# The Cooper pair with finite centre-of-mass momentum

Two electrons that attract each other above a filled Fermi sea can form a discrete level below the energy of any two free electrons outside that sea. We derive the binding energy $E_b(q)$ of this level as a function of the total momentum $\hbar\mathbf q$ of the pair, in $d=3$ and $d=2$ dimensions. The derivation gives the initial linear decrease of $E_b$, the momentum at which the level disappears, and the curve that joins the two.

## Premises and conventions

**1. Band.** The electrons occupy a periodic box of volume $L^d$ (an area for $d=2$), and the limit $L\to\infty$ is taken. The band is isotropic, parabolic and spin-degenerate. One-electron energies are measured from the Fermi energy:

$$\xi_{\mathbf k}=\frac{\hbar^2k^2}{2m}-E_F,\qquad E_F=\frac{\hbar^2k_F^2}{2m},\qquad v_F=\frac{\hbar k_F}{m}.$$

**2. Frozen Fermi sea.** The temperature is zero. The states with $k<k_F$ are filled and form an inert background $|F\rangle$, whose role is to exclude two added electrons from those states.

**3. Interaction.** The two added electrons have opposite spin projections, and their interaction conserves the total momentum. Between two pair states of equal total momentum the matrix element is $-V/L^d$, with $V>0$, if both states have a kinetic energy less than $2\hbar\omega_c$ above $2E_F$. Otherwise it is zero. The constants $V$ and $\omega_c$ do not depend on $\mathbf q$.

**4. Scales.** The cutoff satisfies $\hbar\omega_c\ll E_F$, and we work to leading order in $\hbar\omega_c/E_F$. The total momentum is expressed through the energy

$$w\equiv\hbar v_Fq,\qquad q=|\mathbf q|,$$

and is restricted to $w<2\hbar\omega_c$. Since $\hbar v_Fk_F=2E_F$, this implies $q/k_F=w/2E_F<\hbar\omega_c/E_F\ll1$.

The density of states at the Fermi level, for one spin direction and per unit volume or area, is

$$N=\frac{mk_F}{2\pi^2\hbar^2}\quad(d=3),\qquad N=\frac{m}{2\pi\hbar^2}\quad(d=2).$$

We define the dimensionless coupling $\lambda$ and an associated parameter $\gamma$ by

$$\lambda=NV,\qquad \gamma=e^{-2/\lambda},$$

and take $0<\lambda<2$. *Weak coupling* means $\gamma\ll1$.

The energy of the added pair is written $E=2E_F-E_b$. The binding energy is thus measured from $2E_F$ at every $q$, and a *bound state* is a solution with $E_b>0$. We show below that $2E_F$ is the lower edge of the free-pair continuum throughout the range of premise 4.

## The eigenvalue equation

Because the interaction conserves total momentum, each $\mathbf q$ can be treated separately. We give the electrons the wave vectors $\mathbf q/2+\mathbf k$ and $\mathbf q/2-\mathbf k$, so that $\mathbf k$ is the relative wave vector, and write

$$|\Psi_{\mathbf q}\rangle=\sum_{\mathbf k\in D}\psi_{\mathbf k}\,c^\dagger_{\mathbf q/2+\mathbf k,\uparrow}\,c^\dagger_{\mathbf q/2-\mathbf k,\downarrow}|F\rangle .$$

Here $c^\dagger$ creates an electron with the indicated wave vector and spin. The kinetic energy of one such pair state, measured from $2E_F$, is

$$\varepsilon_{\mathbf k}=\xi_{\mathbf q/2+\mathbf k}+\xi_{\mathbf q/2-\mathbf k}=2\xi_{\mathbf k}+\frac{\hbar^2q^2}{4m}.\tag{1}$$

The terms in $\mathbf k\cdot\mathbf q$ cancel in the sum, and the last term is the kinetic energy of a centre of mass with mass $2m$. By premises 2 and 3, the domain $D$ of states that are both available and coupled is defined by

$$\xi_{\mathbf q/2+\mathbf k}>0,\qquad \xi_{\mathbf q/2-\mathbf k}>0,\qquad \varepsilon_{\mathbf k}<2\hbar\omega_c .$$

States above the cutoff are uncoupled and have energies above $2E_F$, so they have no amplitude in a bound state.

Projecting the Schrödinger equation on one pair state gives

$$(\varepsilon_{\mathbf k}+E_b)\,\psi_{\mathbf k}=\frac{V}{L^d}\sum_{\mathbf k'\in D}\psi_{\mathbf k'}\equiv C.\tag{2}$$

The right-hand side does not depend on $\mathbf k$. For $E_b>0$ the factor $\varepsilon_{\mathbf k}+E_b$ is positive throughout $D$, so $C=0$ would force every amplitude to vanish. A bound state therefore has $C\neq0$ and

$$\psi_{\mathbf k}=\frac{C}{\varepsilon_{\mathbf k}+E_b}.$$

Both $D$ and $\varepsilon_{\mathbf k}$ are unchanged by $\mathbf k\to-\mathbf k$, which exchanges the momenta of the two electrons. The amplitude is thus even in $\mathbf k$, and the antisymmetry of the two-fermion state makes the bound state a spin singlet.

Inserting the amplitude in the definition of $C$ and dividing by $C$ yields the eigenvalue equation

$$1=\frac{V}{L^d}\sum_{\mathbf k\in D}\frac{1}{\varepsilon_{\mathbf k}+E_b}.\tag{3}$$

By Eq. (1) the denominator contains no term linear in $q$. Any linear dependence of $E_b$ on $q$ must therefore come from the boundary of $D$.

## The boundary set by the exclusion principle

Let $\theta$ be the angle between $\mathbf k$ and $\mathbf q$, and let $u=|\cos\theta|$. The two one-electron energies are

$$\xi_{\mathbf q/2\pm\mathbf k}=\frac{\varepsilon_{\mathbf k}}{2}\pm\frac{\hbar^2kq}{2m}\cos\theta .$$

Both are positive when the smaller one is, that is, when

$$\varepsilon_{\mathbf k}>\frac{\hbar^2kq}{m}\,u,\qquad\text{or equivalently}\qquad k^2-kqu+\frac{q^2}{4}-k_F^2>0 .$$

For $q<2k_F$ the quadratic in $k$ has one negative and one positive root. In a given direction the available states lie beyond the positive root. This root and the corresponding least pair energy are

$$k_{\min}=\frac{qu}{2}+\sqrt{k_F^2-\frac{q^2}{4}(1-u^2)},\qquad \varepsilon_{\min}=wu\,\frac{k_{\min}}{k_F}.\tag{4}$$

As $u$ goes from 0 to 1, $k_{\min}$ increases from $\sqrt{k_F^2-q^2/4}$ to $k_F+q/2$. Hence $|k_{\min}/k_F-1|\le q/2k_F$, and to the order of premise 4

$$\varepsilon_{\min}=wu .\tag{5}$$

At this boundary one electron sits on the Fermi surface and its partner lies an energy $wu$ above it. For $\mathbf k$ perpendicular to $\mathbf q$ we have $u=0$, and both electrons can sit on the Fermi surface. The free-pair continuum therefore begins at $2E_F$ for finite $q$ as well as for $q=0$, which justifies measuring $E_b$ from that energy.

## Reduction to an angular average

For $L\to\infty$ the sum over $\mathbf k$ becomes an integral over $\xi_{\mathbf k}$, weighted with the density of states, together with an average over directions. At fixed $q$, Eq. (1) gives $d\xi_{\mathbf k}=d\varepsilon/2$. In two dimensions the density of states is constant. In three dimensions it is proportional to $k$, and Eq. (1) gives

$$\frac{k^2}{k_F^2}=1+\frac{\varepsilon}{2E_F}-\frac{q^2}{4k_F^2},$$

so within $D$ it differs from $N$ by a relative amount of order $\hbar\omega_c/E_F$. By premise 4 we use $N$ in both cases, and Eq. (3) becomes

$$1=\frac{\lambda}{2}\left\langle\int_{wu}^{2\hbar\omega_c}\frac{d\varepsilon}{\varepsilon+E_b}\right\rangle .\tag{6}$$

The condition $w<2\hbar\omega_c$ keeps the lower limit below the upper one in every direction.

The brackets denote the average over a sphere or a circle. On the sphere the measure $\tfrac12\sin\theta\,d\theta$ makes $u$ uniform on $[0,1]$. On the circle $\theta$ is uniform, and the four quadrants contribute equally. Thus

$$\langle f\rangle=\int_0^1f(u)\,du\quad(d=3),\qquad \langle f\rangle=\frac2\pi\int_0^{\pi/2}f(\cos\theta)\,d\theta\quad(d=2).\tag{7}$$

At given $\lambda$, $\omega_c$ and $w$, the dimension enters Eq. (6) through this average alone. Carrying out the energy integral gives

$$K(E_b,w)\equiv\frac{\lambda}{2}\left\langle\ln\frac{2\hbar\omega_c+E_b}{E_b+wu}\right\rangle=1 .\tag{8}$$

The integral form (6) shows that $K$ decreases strictly with $E_b$ and tends to zero as $E_b\to\infty$. Consequently there is one bound state if $K(0^+,w)>1$ and none otherwise. The function $K$ also decreases strictly with $w$, because a larger $w$ shortens the range of a positive integrand. To keep $K=1$, an increase of $w$ must be compensated by a decrease of $E_b$. The binding energy is therefore a decreasing function of $q$, and the pair at rest is the most strongly bound.

### The pair at rest

For $w=0$ the logarithm in Eq. (8) diverges as $E_b\to0$, so a bound state exists for every $\lambda>0$. Writing $E_0\equiv E_b(0)$, we have $E_0/(2\hbar\omega_c+E_0)=\gamma$, or

$$E_0=\frac{2\hbar\omega_c\,\gamma}{1-\gamma}=\frac{2\hbar\omega_c}{e^{2/\lambda}-1}.\tag{9}$$

In weak coupling this reduces to $E_0=2\hbar\omega_c\,e^{-2/\lambda}$.

We can now eliminate the cutoff in favour of $E_0$. The numerator in Eq. (8) does not depend on direction, so that equation reads $\langle\ln(E_b+wu)\rangle=\ln[\gamma(2\hbar\omega_c+E_b)]$. With $2\hbar\omega_c\gamma=(1-\gamma)E_0$ from Eq. (9),

$$\exp\big\langle\ln(E_b+wu)\big\rangle=(1-\gamma)E_0+\gamma E_b .\tag{10}$$

The left-hand side is the geometric mean of $E_b+wu$ over directions. It does not depend on the energy unit used inside the logarithm.

### The density of pair states

Exchanging the order of the two integrations in Eq. (6) displays the effect of $q$ on the spectrum of free pairs:

$$1=V\int_0^{2\hbar\omega_c}\frac{\rho(\varepsilon)\,d\varepsilon}{\varepsilon+E_b}.$$

Here $\rho(\varepsilon)$ is $N/2$ times the fraction of directions with $u<\varepsilon/w$. For $\varepsilon\ge w$ all directions count, and $\rho=N/2$. For $0<\varepsilon<w$, Eq. (7) gives

$$\rho(\varepsilon)=\frac N2\,\frac{\varepsilon}{w}\quad(d=3),\qquad \rho(\varepsilon)=\frac N2\,\frac2\pi\arcsin\frac{\varepsilon}{w}\quad(d=2).\tag{11}$$

At $q=0$ the density of pair states jumps to $N/2$ at the continuum edge, and this step produces the logarithmic divergence that guarantees binding. At any $q>0$ the density rises linearly from zero in both dimensions. The integral then converges at $E_b=0$, and binding requires a finite strength of attraction.

## Small momentum: the linear law

For $w\ll E_0$ the argument $E_b+wu$ stays close to $E_0$ in all directions, and Eq. (10) can be expanded in $w$. Let a prime denote $d/dw$. Taking the logarithm of Eq. (10) and differentiating gives

$$\left\langle\frac{E_b'+u}{E_b+wu}\right\rangle=\frac{\gamma E_b'}{(1-\gamma)E_0+\gamma E_b}.$$

At $w=0$ both denominators equal $E_0$. Hence $E_b'+\langle u\rangle=\gamma E_b'$, and

$$E_b(q)=E_0-\frac{a}{1-\gamma}\,\hbar v_Fq+O\!\left(\frac{w^2}{E_0}\right),\qquad a\equiv\langle|\cos\theta|\rangle .\tag{12}$$

The averages (7) give

$$a=\int_0^1u\,du=\frac12\quad(d=3),\qquad a=\frac2\pi\int_0^{\pi/2}\cos\theta\,d\theta=\frac2\pi\quad(d=2).$$

In weak coupling the factor $1-\gamma$ tends to one, and we obtain the first result:

$$\boxed{E_b(q)\simeq E_b(0)-a\,\hbar v_Fq,\qquad a=\tfrac12\ \ (d=3),\qquad a=\tfrac2\pi\ \ (d=2)}\tag{13}$$

for $\hbar v_Fq\ll E_b(0)$.

The coefficient follows from Eq. (5): in the direction $u$ the exclusion principle raises the least pair energy by $wu$, and to first order the bound level rises by the average of this shift. The centre-of-mass kinetic energy in Eq. (1) equals $wq/4k_F$, which is smaller than $aw$ by the factor $q/4ak_F\ll1$.

Since Eq. (13) contains $|\mathbf q|$, the pair energy $E=2E_F-E_b$ has a conical minimum at $\mathbf q=0$. Its slope $dE/d(\hbar q)$ tends to $av_F/(1-\gamma)$ as $q\to0^+$.

## Disappearance of the bound state

The bound state reaches the continuum edge at the value $w_c=\hbar v_Fq_c$ for which $K(0^+,w_c)=1$. There $E_b$ is no longer close to $E_0$, so the expansion (12) does not apply and we return to Eq. (10). Setting $E_b=0$ gives

$$w_c\,e^{\langle\ln u\rangle}=(1-\gamma)E_0 .$$

In three dimensions

$$\langle\ln u\rangle=\int_0^1\ln u\,du=\big[u\ln u-u\big]_0^1=-1 .$$

In two dimensions we need $J=\int_0^{\pi/2}\ln\cos\theta\,d\theta$. The substitution $\theta\to\pi/2-\theta$ shows that $J$ is also the integral of $\ln\sin\theta$ over the same interval. Adding the two forms,

$$2J=\int_0^{\pi/2}\ln\frac{\sin2\theta}{2}\,d\theta=\frac12\int_0^{\pi}\ln\sin\phi\,d\phi-\frac\pi2\ln2=J-\frac\pi2\ln2 ,$$

where the last step uses the symmetry of $\sin\phi$ about $\pi/2$. Thus $J=-(\pi/2)\ln2$ and $\langle\ln u\rangle=-\ln2$.

Defining $\kappa=e^{-\langle\ln u\rangle}$, we have

$$\hbar v_Fq_c=\kappa(1-\gamma)E_0=2\kappa\,\hbar\omega_c\,e^{-2/\lambda},\qquad \kappa=e\ \ (d=3),\qquad \kappa=2\ \ (d=2).\tag{14}$$

This threshold lies in the range $w<2\hbar\omega_c$ if $\kappa\gamma<1$, which the condition $\lambda<2$ ensures in both dimensions. Because $K$ decreases with $w$, there is one bound state for $q<q_c$ and none for $q\ge q_c$. In weak coupling we obtain the second result:

$$\boxed{\hbar v_Fq_c=e\,E_b(0)\ \ (d=3),\qquad \hbar v_Fq_c=2\,E_b(0)\ \ (d=2)}\tag{15}$$

where $e$ is the base of natural logarithms.

Solved for the coupling, Eq. (14) states that a pair of given momentum is bound when $\lambda$ exceeds

$$\lambda_c(q)=\frac{2}{\ln\!\big(2\kappa\,\omega_c/v_Fq\big)} .\tag{16}$$

This critical coupling is positive for $q>0$ and tends to zero as $q\to0$. An arbitrarily weak attraction therefore binds pairs in a neighbourhood of $\mathbf q=0$, whose radius shrinks as $e^{-2/\lambda}$.

The straight line (12), if extended, would reach zero at $w=(1-\gamma)E_0/a$. This is a fraction $1/a\kappa$ of the true threshold, namely $2/e$ in three dimensions and $\pi/4$ in two. The bound state thus survives beyond the zero of the linear law.

## The curve between the two limits

### Parametric solution

Equation (10) can be solved in terms of the ratio $s=E_b/w$. Define

$$G(s)=\langle\ln(s+u)\rangle .$$

The left-hand side of Eq. (10) is then $we^{G(s)}$, and the equation becomes linear in $w$. Its solution is

$$w=\frac{(1-\gamma)E_0}{e^{G(s)}-\gamma s},\qquad E_b=s\,w .\tag{17}$$

The denominator is positive because $e^{G(s)}>s$. As $s\to\infty$ we have $e^{G(s)}/s\to1$, so that $w\to0$ and $E_b\to E_0$. At $s=0$ we have $e^{G(0)}=1/\kappa$, which reproduces Eq. (14).

In three dimensions the average is elementary:

$$G(s)=(1+s)\ln(1+s)-s\ln s-1 .\tag{18}$$

In two dimensions we differentiate under the integral and substitute $t=\tan(\theta/2)$:

$$\frac{dG}{ds}=\frac2\pi\int_0^{\pi/2}\frac{d\theta}{s+\cos\theta}=\frac4\pi\int_0^1\frac{dt}{(1+s)-(1-s)t^2}.$$

The last integral is an inverse hyperbolic tangent for $s<1$ and an inverse tangent for $s>1$. With the double-angle formulas the two cases become

$$\frac{dG}{ds}=\frac2\pi\,\frac{\operatorname{arcosh}(1/s)}{\sqrt{1-s^2}}\quad(s<1),\qquad \frac{dG}{ds}=\frac2\pi\,\frac{\arccos(1/s)}{\sqrt{s^2-1}}\quad(s>1).\tag{19}$$

Together with $G(0)=-\ln2$, these determine $G$.

### The weak-coupling curve

Since $0\le E_b\le E_0$, the right-hand side of Eq. (10) differs from $E_0$ by at most $\gamma E_0$. In the limit $\gamma\to0$ at fixed $w/E_0$ the equation becomes

$$\left\langle\ln\frac{E_b+wu}{E_0}\right\rangle=0 .\tag{20}$$

The coupling and the cutoff have been absorbed in $E_0$. In each dimension, $E_b/E_0$ is a single function of $w/E_0$.

The same equation follows if the cutoff of premise 3 is imposed on each electron separately, as $\xi_{\mathbf q/2\pm\mathbf k}<\hbar\omega_c$. For $w<\hbar\omega_c$ the upper limit in Eq. (6) is then $2\hbar\omega_c-wu$. This lowers the right-hand side of Eq. (10) by at most $\gamma w$, which vanishes relative to $E_0$ in the same limit. Equations (13) and (15) therefore hold for both forms of the cutoff.

To find the curvature, write $\Delta_u=E_b+wu$ and differentiate Eq. (20) twice with respect to $w$:

$$\left\langle\frac{E_b'+u}{\Delta_u}\right\rangle=0,\qquad E_b''\left\langle\frac1{\Delta_u}\right\rangle-\left\langle\frac{(E_b'+u)^2}{\Delta_u^2}\right\rangle=0 .$$

Solving for the derivatives gives

$$E_b'=-\frac{\langle u/\Delta_u\rangle}{\langle1/\Delta_u\rangle}<0,\qquad E_b''=\frac{\big\langle(E_b'+u)^2/\Delta_u^2\big\rangle}{\langle1/\Delta_u\rangle}>0 .\tag{21}$$

The curve is convex and lies above its initial tangent, so in the limit $\gamma\to0$ the linear law (13) is a lower bound on the binding energy.

At $w=0$ we have $\Delta_u=E_0$ and $E_b'=-a$, so that $E_b''=(\langle u^2\rangle-a^2)/E_0$. Since $\langle u^2\rangle=1/d$, the expansions to second order are

$$E_b=E_0-\frac w2+\frac{w^2}{24E_0}+\dots\quad(d=3),$$

$$E_b=E_0-\frac{2w}{\pi}+\left(\frac14-\frac{2}{\pi^2}\right)\frac{w^2}{E_0}+\dots\quad(d=2).\tag{22}$$

### Approach to the threshold

In weak coupling Eq. (17) gives $\ln(w_c/w)=G(s)-G(0)$, and the threshold corresponds to $s\to0$. In three dimensions Eq. (18) gives $G(s)-G(0)\simeq s\ln(e/s)$. In two dimensions Eq. (19) gives $dG/ds\simeq(2/\pi)\ln(2/s)$, which integrates to $G(s)-G(0)\simeq(2/\pi)\,s\ln(2e/s)$. Using $\ln(w_c/w)\simeq(w_c-w)/w_c$ and $s\simeq E_b/w_c$, we find

$$w_c-w\simeq E_b\ln\frac{e\,w_c}{E_b}\quad(d=3),\qquad w_c-w\simeq\frac2\pi E_b\ln\frac{2e\,w_c}{E_b}\quad(d=2).\tag{23}$$

The ratio $E_b/(w_c-w)$ tends to zero as the inverse of a logarithm. The slope of the weak-coupling curve thus changes monotonically from $-a$ at $q=0$ to zero at $q_c$, where the bound level meets the continuum edge tangentially.

The figure compares the weak-coupling binding energy of Eq. (20) with the linear law (13) in both dimensions, with energies in units of $E_0$ and each curve continued along the axis once it reaches zero. The straight lines describe the initial decrease but vanish too early, at $w=2E_0$ for $d=3$ and at $w=\pi E_0/2$ for $d=2$. The full curves bend above them and reach zero only at the thresholds $w_c=eE_0$ and $w_c=2E_0$, respectively.

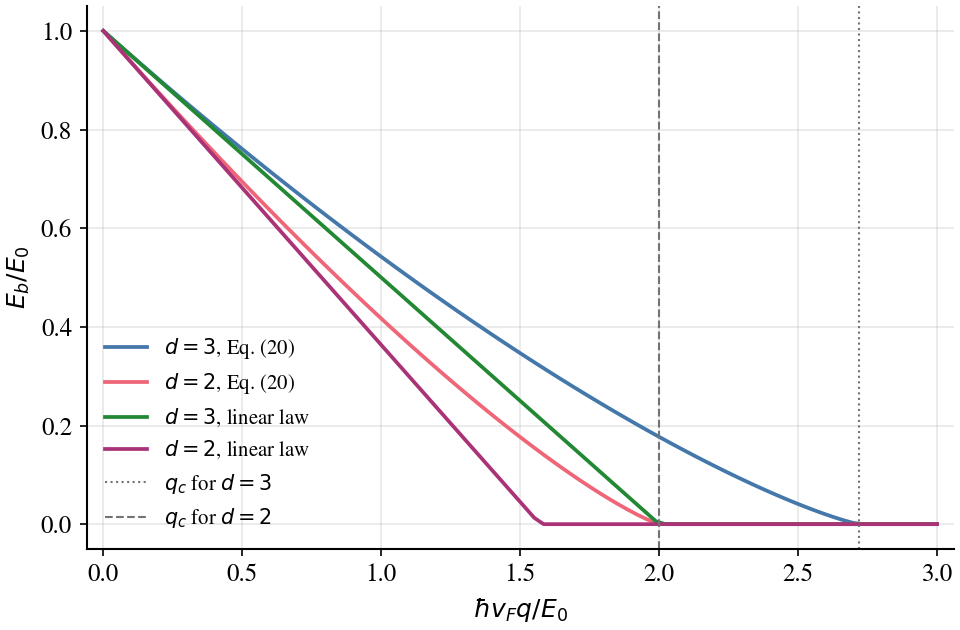

## Numerical illustration: a model of an indium monolayer on Si(111)

We represent an indium monolayer on Si(111) by a two-dimensional metal with one spin-degenerate parabolic band and a circular Fermi contour. The assumed parameters are a Fermi wave number $k_F$ = 14 nm$^{-1}$, a band mass of 1.1 electron masses, a cutoff $\hbar\omega_c$ = 10 meV and a coupling $\lambda$ = 0.4. The numbers that follow are properties of this model.

The band parameters give $E_F$ = 6.79 eV and $v_F$ = 1.47 × 10⁶ m/s. The ratio $\hbar\omega_c/E_F$ = 0.00147 satisfies premise 4, and $\gamma$ = 0.00674 places the model in weak coupling. By Eq. (9) the pair at rest is bound by $E_0$ = 0.136 meV.

By Eq. (12) the pair energy initially rises with momentum at the slope $2v_F/[\pi(1-\gamma)]$ = 9.44 × 10⁵ m/s. By Eq. (14) the bound state disappears at

$\hbar v_Fq_c$ = 0.270 meV, or $q_c$ = 2780 cm$^{-1}$.

The weak-coupling formula (15) gives $2E_0$ = 0.271 meV for the same threshold; the two values differ by the factor $1-\gamma$.

The table follows the level from $q=0$ to $q_c$. The binding energy is calculated from Eq. (17) with the two-dimensional average (7), and the last column is the straight line of Eq. (12).

| $s=E_b/w$ | $q$ (cm$^{-1}$) | $\hbar v_Fq$ (meV) | $E_b$ (meV) | Linear law (meV) |
|---|---|---|---|---|
| $\infty$ | 0 | 0 | 0.1357 | 0.1357 |
| 5 | 248 | 0.0241 | 0.1204 | 0.1202 |
| 2 | 534 | 0.0517 | 0.1035 | 0.1025 |
| 1/2 | 1280 | 0.1242 | 0.0621 | 0.0560 |
| 1/5 | 1820 | 0.1770 | 0.0354 | 0.0222 |
| 1/20 | 2400 | 0.2323 | 0.0116 | -0.0132 |
| 0 | 2780 | 0.2695 | 0 | -0.0371 |

At each tabulated $q>0$ the binding energy lies above the straight line. The line crosses zero at $\pi q_c/4$ = 2180 cm$^{-1}$, where Eq. (10) still gives a binding energy of 0.0198 meV, or 15 percent of $E_0$.

The threshold is a small fraction of the Fermi wave number, $q_c/k_F$ = 1.99 × 10⁻⁵. Solving the threshold condition with the boundary (4) in place of its linearised form (5) lowers $q_c$ by the relative amount 6.3 × 10⁻⁶, which is less than $q_c/2k_F$. The centre-of-mass kinetic energy at threshold is $\hbar^2q_c^2/4m$ = 1.34 × 10⁻⁶ meV, a fraction 9.9 × 10⁻⁶ of $E_0$, so the binding is lost through the exclusion of low-energy pair states described by Eq. (11). The centre-of-mass wave $e^{i\mathbf q\cdot\mathbf R}$ of a bound pair in this model, with $\mathbf R$ the midpoint of the two electrons, must have a wavelength longer than $2\pi/q_c$ = 2.26 × 10⁴ nm.